Dear colleague,

The shadow on a scalloped via wall is set by two pure numbers: the depth-to-pitch ratio and the beam angle. Let each scallop be a circular arc of pitch $p$ and depth $s$, cut into the wall, with cusps pointing into the via and $0<s\le p/2$. Ions travel in straight parallel lines in a plane containing the via axis, at an angle $0<\theta<\pi/2$ to it, towards the wall considered. Each scallop has a cusp above it, and neither the via mouth nor the opposite wall blocks the beam. Let $f$ be the shadowed fraction of a pitch, measured along the axis. Angles in expansions are in radians.

\textbf{Dimensional analysis.} The geometry contains two lengths and one angle, so $f$ depends on $\sigma=s/p$ and $\theta$ alone. Ion mass and energy drop out because the paths are prescribed straight lines. No property of tungsten enters.

\textbf{The shadow edge.} Let $\alpha$ be the angle between the arc's tangent at a cusp and the axis. A chord $p$ with sagitta $s$ gives
\begin{equation}
\tan\frac{\alpha}{2}=\frac{2s}{p},\qquad R=\frac{p}{2\sin\alpha},\qquad \cot\alpha=\frac{1}{4\sigma}-\sigma .
\end{equation}
Measure $z$ down from the upper cusp and $x$ into the wall. The circle is centred at $x=-R\cos\alpha$, $z=p/2$. The ray grazing the cusp is $x=z\tan\theta$, and inserting it in the circle's equation gives, besides $z=0$,
\begin{equation}
z=p\cos^2\theta\,(1-\cot\alpha\tan\theta).
\end{equation}
Arc points above this height lie behind the grazing ray. Those below it are lit, since the open region in front of the arc is convex. Hence
\begin{equation}
f=\frac{\sin(\alpha-\theta)\cos\theta}{\sin\alpha}\quad(\theta<\alpha),\qquad f=0\quad(\theta\ge\alpha).
\label{eq:f}
\end{equation}

\textbf{Small and large angle.} Expanding the lit fraction,
\begin{equation}
1-f=\cot\alpha\,\sin\theta\cos\theta+\sin^2\theta
=\theta\cot\alpha+\theta^2+O(\theta^3).
\label{eq:small}
\end{equation}
As $\theta\to0$ the whole pitch is shadowed. Equation \eqref{eq:f} also obeys $f(\alpha-\theta)=1-f(\theta)$, so just below the edge, with $\delta=\alpha-\theta$,
\begin{equation}
f=\delta\cot\alpha+\delta^2+O(\delta^3).
\end{equation}
Between these ends $df/d\theta=-\cos(\alpha-2\theta)/\sin\alpha<0$. The symmetry therefore puts the single half-shadow point at $\theta=\alpha/2$, where $\tan\theta=2s/p$: the grazing ray then meets the deepest point of the arc.

A second crossover concerns the two terms of the lit fraction in \eqref{eq:small}. They are equal at $\theta=\pi/2-\alpha$. This lies inside the shadow range if $\alpha>\pi/4$, that is, $s/p>(\sqrt2-1)/2$. At $s=p/2$ the cotangent vanishes and the lit fraction starts as $\theta^2$.

The shadow persists to larger angles as the scallops deepen, and each curve crosses one half midway to its own shadow edge. Plotted is $f$ from \eqref{eq:f} against $\theta$, with $s/p$ held at 1/10, 1/4 and 1/2. Only the deepest scallop gives a curve that starts flat; the other two fall linearly from the outset.

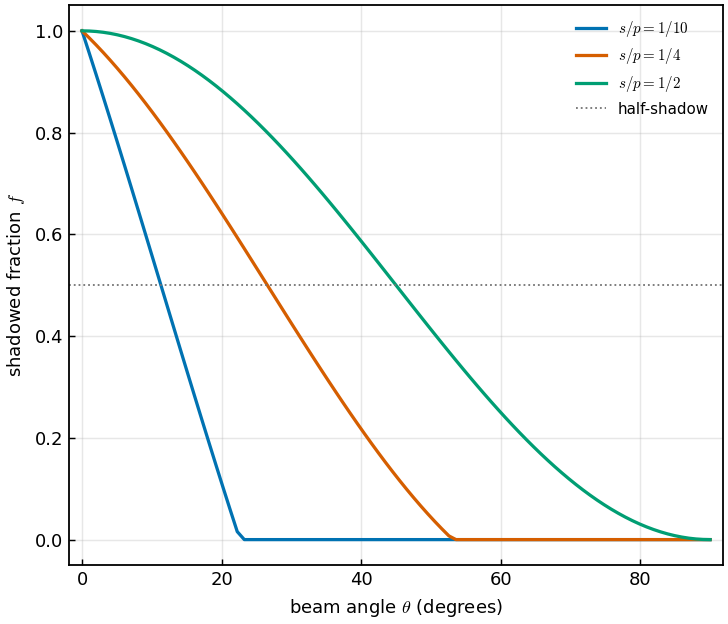

\textbf{Shallow scallops.} Hold $u=\theta p/(4s)$ fixed, with $0<u<1$, while $\sigma\to0$. Then
\begin{equation}
f=1-u+\sigma^2\left(4u-16u^2+\frac{32}{3}u^3\right)+O(\sigma^4).
\label{eq:shallow}
\end{equation}
To leading order, angle, depth and pitch thus act through the single group $\theta p/s$.

\textbf{Depth and pitch at fixed angle.} Setting $\theta=\alpha$ gives the onset depth at fixed pitch, or the limiting pitch at fixed depth:
\begin{equation}
s_0=\frac p2\tan\frac\theta2,\qquad p_0=2s\cot\frac\theta2 .
\end{equation}
There is no shadow for $s\le s_0$ or $p\ge p_0$. Just inside these limits,
\begin{equation}
f\simeq\cos\theta\left(\frac{s}{s_0}-1\right),\qquad
f\simeq\cos\theta\left(1-\frac{p}{p_0}\right),
\end{equation}
to first order in the brackets. For $\theta\le\pi/4$, half-shadow comes at $s=(p/2)\tan\theta$ or $p=2s\cot\theta$. At the other end, deep scallops or short pitch, put $\epsilon=1-2s/p$:
\begin{equation}
f=\cos^2\theta-\frac{\epsilon}{2}\sin2\theta+O(\epsilon^2).
\end{equation}

\textbf{Your case.} For ionised tungsten at $2^\circ$ on scallops 20 nm deep with 200 nm pitch, $\alpha=22.6^\circ$ and
\begin{equation}
f=0.9151.
\end{equation}
The upper 183 nm of each pitch is shadowed and the lower 17.0 nm is lit. The linear term of \eqref{eq:small} gives $f\simeq0.9162$, and adding the quadratic term gives 0.9150. The shallow form \eqref{eq:shallow} gives 0.9127 at leading order and 0.9151 with its correction.

The crossovers, changing one parameter at a time, are:

\begin{center}
\begin{tabular}{lcc}
Parameter & Half-shadow & No shadow \\
\hline
Angle (degrees) & 11.3 & at or above 22.6 \\
Depth (nm) & 3.49 & at or below 1.75 \\
Pitch (nm) & 1145 & at or above 2292
\end{tabular}
\end{center}

The two terms of the lit fraction would be equal at $67.4^\circ$, beyond the shadow edge, so the cotangent term is the larger one throughout your shadow range. Your beam lies on the small-angle side of the half-shadow point: to light more than half of each pitch at this scallop shape, the angle must exceed $11.3^\circ$.